\section*{Zero force and zero torque from exchange and correlation}

\textbf{Lecturer.} Take $N$ electrons with density $n(\mathbf r)$ and potentials $v_x=\delta E_x/\delta n$ and $v_c=\delta E_c/\delta n$, written as potential energies. The claim is
\begin{equation}
\int n\,\nabla v_x\,d^3r=0,\qquad \int n\,\mathbf r\times\nabla v_x\,d^3r=0,
\end{equation}
and the same two equations with $v_c$ in place of $v_x$. For $v_{xc}=v_x+v_c$ and the kernel $f_{xc}(\mathbf r,\mathbf r')=\delta v_{xc}(\mathbf r)/\delta n(\mathbf r')$ there is also a sum rule,
\begin{equation}
\int f_{xc}(\mathbf r,\mathbf r')\,\nabla' n(\mathbf r')\,d^3r'=\nabla v_{xc}(\mathbf r).
\end{equation}

\textbf{Student.} I put my electrons in a static electric field. The field singles out a direction, and the well singles out a place. Why should anything be invariant?

\textbf{Lecturer.} The field and the well sit in the external potential $v_{ext}$. The functionals $E_x[n]$ and $E_c[n]$ are built from the kinetic energy $T$ and the repulsion $W=\sum_{i<j}w(|\mathbf r_i-\mathbf r_j|)$, and neither contains $v_{ext}$. The density may be as lopsided as the field makes it.

\subsection*{First derivation: move the density}

\textbf{Student.} Then prove the invariance for exchange alone. I don't accept it for the sum and a promise about the parts.

\textbf{Lecturer.} Define, with a minimum over antisymmetric wavefunctions of density $n$,
\begin{equation}
F_\lambda[n]=\min_{\Psi\to n}\langle\Psi|T+\lambda W|\Psi\rangle,\qquad T_s=F_0 .
\end{equation}
Let the minimiser at $\lambda=0$ be a single determinant $\Phi[n]$, unique up to a phase. With the Hartree energy
\begin{equation}
U[n]=\tfrac12\iint n(\mathbf r)\,n(\mathbf r')\,w(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r',
\end{equation}
the two parts are
\begin{equation}
E_x=\langle\Phi|W|\Phi\rangle-U,\qquad E_c=F_1-T_s-U-E_x .
\end{equation}
Shift every electron coordinate by the same vector. This unitary map leaves the expectation values of $T$ and $W$ unchanged, and it carries the wavefunctions of density $n(\mathbf r)$ one to one onto those of density $n_{\mathbf a}(\mathbf r)=n(\mathbf r+\mathbf a)$. So $F_\lambda[n_{\mathbf a}]=F_\lambda[n]$ for each $\lambda$, and the shifted $\Phi[n]$ is the minimiser $\Phi[n_{\mathbf a}]$. The value of $\langle\Phi|W|\Phi\rangle$ is then unchanged. A change of integration variables shows that $U$ is unchanged too. Hence
\begin{equation}
E_x[n_{\mathbf a}]=E_x[n],\qquad E_c[n_{\mathbf a}]=E_c[n].
\end{equation}

\textbf{Student.} That is a statement about energies. I asked about forces.

\textbf{Lecturer.} Let $\mathbf a$ be small. The density changes by $\delta n=\mathbf a\cdot\nabla n$ to first order, so
\begin{equation}
0=\delta E_x=\int v_x\,\mathbf a\cdot\nabla n\,d^3r=-\mathbf a\cdot\int n\,\nabla v_x\,d^3r .
\end{equation}
The last step is an integration by parts, and its surface term vanishes when $n v_x$ falls off fast enough. Since $\mathbf a$ is arbitrary, the vector integral is zero. The same line with $E_c$ gives the result for $v_c$.

\textbf{Student.} At fixed $N$ the potential is defined up to a constant. Which constant did you use?

\textbf{Lecturer.} Any. A constant adds a multiple of $\int\nabla n\,d^3r$, which is zero for a localised density, and its gradient adds nothing to $\int n\nabla v_x\,d^3r$.

\textbf{Student.} And the torque?

\textbf{Lecturer.} Rotate all position coordinates together and leave the spins alone. $T$ is unchanged, and so is $W$, because $w$ depends on distance. The argument for the shift carries over word for word. A small rotation sends $\mathbf r$ to $\mathbf r+\boldsymbol\omega\times\mathbf r$, hence
\begin{equation}
\delta n=(\boldsymbol\omega\times\mathbf r)\cdot\nabla n=\boldsymbol\omega\cdot(\mathbf r\times\nabla n),
\end{equation}
and
\begin{equation}
0=\boldsymbol\omega\cdot\int v_x\,\mathbf r\times\nabla n\,d^3r=-\boldsymbol\omega\cdot\int n\,\mathbf r\times\nabla v_x\,d^3r .
\end{equation}

\textbf{Student.} Your integration by parts should also differentiate the factor $\mathbf r$.

\textbf{Lecturer.} It does. In components the extra term is $\epsilon_{ijk}\,\partial_k r_j=\epsilon_{ijk}\,\delta_{jk}=0$.

\textbf{Student.} Does the torque depend on where I put the origin?

\textbf{Lecturer.} Moving the origin by $\mathbf b$ changes the torque integral by $-\mathbf b\times\int n\nabla v_x\,d^3r$. The zero-force theorem makes that vanish.

\textbf{Student.} Now the kernel. An integral that is zero can't determine a function of $\mathbf r$.

\textbf{Lecturer.} The invariance holds for each density, and that is much more than one integral. Take a variation $\eta$ with $\int\eta\,d^3r=0$ and shift it along with $n$, so that $\eta_{\mathbf a}(\mathbf r)=\eta(\mathbf r+\mathbf a)$. The first-order terms of $E_{xc}[n_{\mathbf a}+\epsilon\eta_{\mathbf a}]=E_{xc}[n+\epsilon\eta]$ give
\begin{equation}
\int v_{xc}[n_{\mathbf a}](\mathbf r)\,\eta(\mathbf r+\mathbf a)\,d^3r=\int v_{xc}[n](\mathbf r+\mathbf a)\,\eta(\mathbf r+\mathbf a)\,d^3r .
\end{equation}
So the two potentials differ at most by a constant. Fix the constant by the convention that $v_{xc}$ tends to zero at infinity; then
\begin{equation}
v_{xc}[n_{\mathbf a}](\mathbf r)=v_{xc}[n](\mathbf r+\mathbf a).
\end{equation}
To first order in $\mathbf a$ the left side changes by $\int f_{xc}(\mathbf r,\mathbf r')\,\mathbf a\cdot\nabla'n(\mathbf r')\,d^3r'$ and the right side by $\mathbf a\cdot\nabla v_{xc}(\mathbf r)$. That is the sum rule. It holds for exchange and correlation separately, since each energy is invariant.

\textbf{Student.} Show me a case where I can see the factors of two.

\textbf{Lecturer.} Take a made-up functional on a line, with an even function $K$:
\begin{equation}
E[n]=\tfrac12\iint n(x)^2K(x-y)\,n(y)^2\,dx\,dy,\qquad M(x)=\int K(x-y)\,n(y)^2\,dy .
\end{equation}
Two differentiations give
\begin{equation}
v=2nM,\qquad f(x,y)=2M(x)\,\delta(x-y)+4n(x)K(x-y)n(y).
\end{equation}
Therefore
\begin{equation}
\int f(x,y)\,n'(y)\,dy=2n'M+2n\int K(x-y)\,\frac{d}{dy}n(y)^2\,dy=2n'M+2nM'=v'(x).
\end{equation}

\subsection*{Second derivation: balance the forces}

\textbf{Student.} All of that rests on moving a density inside a functional. I'd like an argument about electrons that stay where they are.

\textbf{Lecturer.} Then keep $n$ fixed and change the strength of the repulsion. For each $\lambda$ between 0 and 1, let $v_\lambda$ be the local potential for which
\begin{equation}
H_\lambda=T+\lambda W+\sum_i v_\lambda(\mathbf r_i)
\end{equation}
has a ground state $\Psi_\lambda$ with density $n$. At $\lambda=1$ this is the external potential $v_{ext}$, and at $\lambda=0$ it is the Kohn--Sham potential $v_s$.

Let $\mathbf P=\sum_i\mathbf p_i$ be the total momentum. It commutes with $T$. It commutes with $W$ as well, because the gradients of $w(|\mathbf r_i-\mathbf r_j|)$ with respect to $\mathbf r_i$ and $\mathbf r_j$ are opposite. What is left is
\begin{equation}
[\mathbf P,H_\lambda]=-i\hbar\sum_i\nabla_i v_\lambda(\mathbf r_i).
\end{equation}
In an eigenstate of $H_\lambda$ the expectation value of this commutator is zero, so
\begin{equation}
\int n\,\nabla v_\lambda\,d^3r=0\qquad\text{for each }\lambda .
\end{equation}

\textbf{Student.} That is the external force on the electrons. Where is exchange?

\textbf{Lecturer.} In the way $v_\lambda$ depends on $\lambda$. Write
\begin{equation}
F_\lambda=T_s+\lambda(U+E_x)+E_c^\lambda ,
\end{equation}
which defines $E_c^\lambda$, with $E_c^1=E_c$. The ground-state condition is $\delta F_\lambda/\delta n+v_\lambda=\mu_\lambda$ with a constant $\mu_\lambda$. Subtract it at $\lambda$ from the same condition at $\lambda=0$. With $v_H=\delta U/\delta n$ and $v_c^\lambda=\delta E_c^\lambda/\delta n$, and up to a constant,
\begin{equation}
v_s-v_\lambda=\lambda(v_H+v_x)+v_c^\lambda .
\end{equation}
Both potentials on the left exert zero net force on the same density $n$. Hence
\begin{equation}
\lambda\int n\,\nabla(v_H+v_x)\,d^3r+\int n\,\nabla v_c^\lambda\,d^3r=0 .
\end{equation}

\textbf{Student.} One equation, three potentials. You can't separate them.

\textbf{Lecturer.} The Hartree part goes first:
\begin{equation}
\int n\,\nabla v_H\,d^3r=\iint n(\mathbf r)\,n(\mathbf r')\,\nabla w(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r'=0,
\end{equation}
because exchanging $\mathbf r$ and $\mathbf r'$ reverses the sign of the integrand. For the rest, use the dependence on $\lambda$. Assume that the correlation force $\int n\nabla v_c^\lambda\,d^3r$ vanishes faster than $\lambda$ as $\lambda\to0$. Divide by $\lambda$ and take the limit:
\begin{equation}
\int n\,\nabla v_x\,d^3r=0 .
\end{equation}
Put this back at $\lambda=1$, and $\int n\nabla v_c\,d^3r=0$ follows.

\textbf{Student.} Why may I assume that the correlation force is of higher order?

\textbf{Lecturer.} Suppose the state at $\lambda=0$ is non-degenerate and perturbation theory in $\lambda$ is regular, for $n$ and for the densities near it. The first-order change of the minimum $F_\lambda$ is then $\lambda\langle\Phi|W|\Phi\rangle=\lambda(U+E_x)$. The remainder $E_c^\lambda$ starts at $\lambda^2$, and regularity lets its functional derivative do the same. This is a premise of the route, and I'll list it as one.

\textbf{Student.} And the torque by this route?

\textbf{Lecturer.} Replace $\mathbf P$ by the total orbital angular momentum $\mathbf L=\sum_i\mathbf r_i\times\mathbf p_i$. It commutes with $T$. For a pair the repulsive forces are opposite and lie along $\mathbf r_i-\mathbf r_j$, so their torques cancel, and $\mathbf L$ commutes with $W$. Thus
\begin{equation}
[\mathbf L,H_\lambda]=-i\hbar\sum_i\mathbf r_i\times\nabla_i v_\lambda(\mathbf r_i),\qquad \int n\,\mathbf r\times\nabla v_\lambda\,d^3r=0 .
\end{equation}
The Hartree torque cancels in pairs. With the torque of $v_c^\lambda$ also vanishing faster than $\lambda$, the same division and limit give zero torque from $v_x$, and then from $v_c$.

\textbf{Student.} Does this route reach the kernel without moving the density?

\textbf{Lecturer.} Yes, if the force theorem holds for all densities near $n$. Vary it with $\int\eta\,d^3r=0$:
\begin{equation}
\int\eta\,\nabla v_{xc}\,d^3r+\int n(\mathbf r)\,\nabla\!\int f_{xc}(\mathbf r,\mathbf r')\,\eta(\mathbf r')\,d^3r'\,d^3r=0 .
\end{equation}
Integrate the second term by parts and rename the variables. The kernel is a second functional derivative, so it is symmetric up to terms $g(\mathbf r)+h(\mathbf r')$, which drop out because $\nabla n$ and $\eta$ both integrate to zero. The result is
\begin{equation}
\int\eta(\mathbf r)\Big[\nabla v_{xc}(\mathbf r)-\int f_{xc}(\mathbf r,\mathbf r')\,\nabla'n(\mathbf r')\,d^3r'\Big]d^3r=0 .
\end{equation}
The bracket is a constant vector. If both of its terms vanish at infinity, the constant is zero.

\subsection*{What each route assumes}

\textbf{Student.} List the premises, so that I know what I can attack.

\textbf{Lecturer.} Both routes take a localised density, an interaction that depends on distance, functional derivatives that exist at $n$, and surface terms that vanish.

The first route adds:
\begin{itemize}
\item the minimum that defines $F_\lambda$ exists at $\lambda=0$ and $\lambda=1$;
\item the determinant $\Phi[n]$ is unique up to a phase;
\item for the kernel, $v_{xc}$ is differentiable and tends to zero at infinity.
\end{itemize}
It needs no external potential that produces $n$ at intermediate $\lambda$.

The second route adds:
\begin{itemize}
\item a local potential $v_\lambda$ exists for each $\lambda$ from 0 to 1;
\item the correlation force and torque vanish faster than $\lambda$ at weak coupling;
\item for the kernel, these premises hold for the densities near $n$, and both terms of the bracket vanish at infinity.
\end{itemize}
It does not use the invariance of $E_x$ or $E_c$ under a shift.

\subsection*{A gated channel with the Slater and KLI potentials}

\textbf{Student.} In my calculation the exchange potential is Slater's. It is made from exchange integrals, so it inherits the theorem.

\textbf{Lecturer.} Test that on a model semiconductor channel with two electrons of equal spin, free to move along one axis. Let $x$ be the position divided by an assumed length $\ell=$ 5~nm. The Kohn--Sham potential, which includes the effect of a static gate field, is assumed to be
\begin{equation}
v_s=\frac{\hbar^2}{m\ell^2}\,\frac92\left(e^{-2x}-2e^{-x}\right),
\end{equation}
with effective mass $m$. With $u=e^{-x}$ its two lowest orbitals are
\begin{equation}
\varphi_1=18\,u^{5/2}e^{-3u},\qquad \varphi_2=12\sqrt3\,u^{3/2}\left(1-\tfrac32u\right)e^{-3u}.
\end{equation}
Assume a relative permittivity of 12 and a transverse width of 10~nm, and let $b$ be that width divided by $\ell$. In units of $e^2/(4\pi\varepsilon_0\varepsilon_r\ell)$ the model repulsion is $w(x-y)=1/\sqrt{(x-y)^2+b^2}$. Both derivations apply along the axis, with all wavefunctions restricted to equal spins.

With $\rho(x,y)=\varphi_1(x)\varphi_1(y)+\varphi_2(x)\varphi_2(y)$ and $n=\varphi_1^2+\varphi_2^2$, the Slater potential is
\begin{equation}
v_S(x)=-\frac1{n(x)}\int\rho(x,y)^2\,w(x-y)\,dy .
\end{equation}
Write $\varphi_1=\sqrt n\cos\theta$ and $\varphi_2=\sqrt n\sin\theta$. Then $\rho(x,y)^2=n(x)n(y)\cos^2[\theta(x)-\theta(y)]$. Differentiate $v_S$, multiply by $n$ and integrate. The term with $w'$ is odd under exchange of $x$ and $y$ and drops out, which leaves
\begin{equation}
Q_S=\int n\,v_S'\,dx=\iint n(x)\,n(y)\,\theta'(x)\sin 2[\theta(x)-\theta(y)]\,w(x-y)\,dx\,dy .
\end{equation}

\textbf{Student.} By your theorem that should be zero.

\textbf{Lecturer.} It would be if $v_S$ were the functional derivative of a translation-invariant energy. The integral gives $Q_S=$ −6.24 × 10⁻⁴ in units of $e^2/(4\pi\varepsilon_0\varepsilon_r\ell^2)$. So at this density $v_S$ is not such a derivative. A density symmetric about a point does not reveal this: there $\theta'$ is even, the sine is odd under joint reflection of $x$ and $y$, and $Q_S$ vanishes.

\textbf{Student.} Then I'll switch to KLI. It adds the orbital shifts that Slater leaves out.

\textbf{Lecturer.} For two orbitals, with the upper one's shift set to zero, it reads
\begin{equation}
v_K=v_S+C\,\frac{\varphi_1^2}{n},\qquad C=\int\varphi_1^2\,v_K\,dx-\bar u_1,
\end{equation}
\begin{equation}
\bar u_1=-\iint\varphi_1(x)\,\rho(x,y)\,\varphi_1(y)\,w(x-y)\,dx\,dy .
\end{equation}
Insert $v_K$ into the condition for $C$ and use $1-\int\varphi_1^4/n\,dx=\int\varphi_1^2\varphi_2^2/n\,dx$:
\begin{equation}
C=\frac{\int\varphi_1^2\,v_S\,dx-\bar u_1}{\int\varphi_1^2\varphi_2^2/n\,dx},\qquad
Q_K=\int n\,v_K'\,dx=Q_S-C\int n'\,\frac{\varphi_1^2}{n}\,dx .
\end{equation}
The result is $Q_K=$ −0.00829 in the same units. The KLI potential fails the test as well.

Why does the orbital shift in KLI not balance itself out along the channel? The plot shows its contribution $n\,(v_K-v_S)'$ to the integrand of $Q_K$, for $\ell=$ 5~nm and a transverse width of 10~nm. It changes sign at the node of $\varphi_2$, and the negative lobe on the right outweighs the positive one on the left, leaving a net area $Q_K-Q_S=$ −0.00766 in the units of $Q_S$.

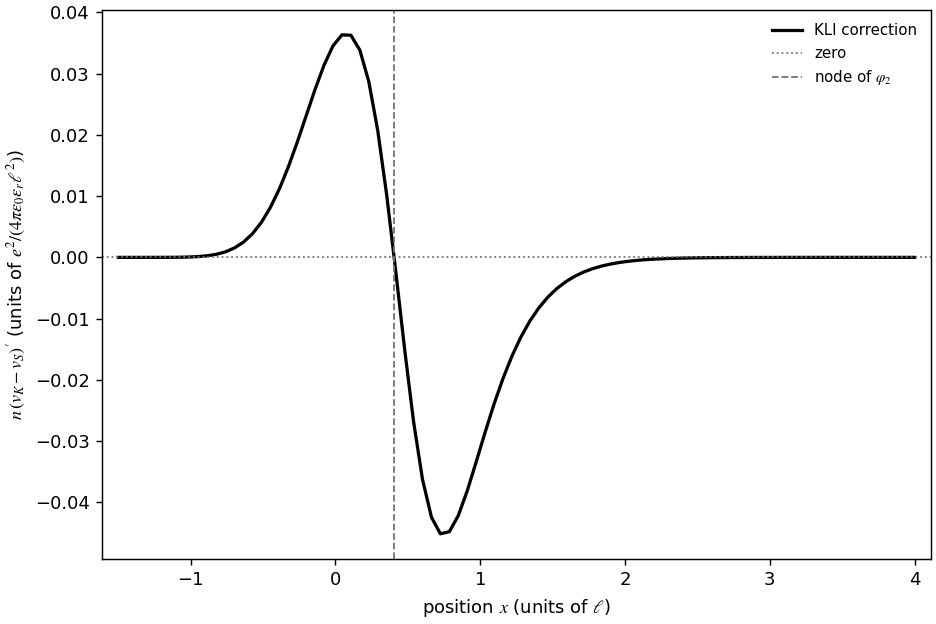

\textbf{Student.} What does the failure do to my channel in the field?

\textbf{Lecturer.} Choose $v_{ext}=v_s-v_H-v_S$, so that the orbitals solve the Slater problem self-consistently. The force from $v_s$ on its own ground state is zero, and the Hartree force is zero. In the units of $Q_S$ this leaves
\begin{equation}
\int n\,v_{ext}'\,dx=-Q_S .
\end{equation}
For the interacting ground state in the same $v_{ext}$, with its own density, the left side is zero. The Slater solution is therefore held in place by an exchange force of the electrons on themselves. Per electron, that force has the magnitude produced by a uniform field of 1500~V/m. With KLI, and $v_{ext}$ chosen to keep the same orbitals, the figure is 1.99 × 10⁴~V/m. Both values belong to this model. If you read the gate field off the balance between field and confinement, these are the errors in your reading.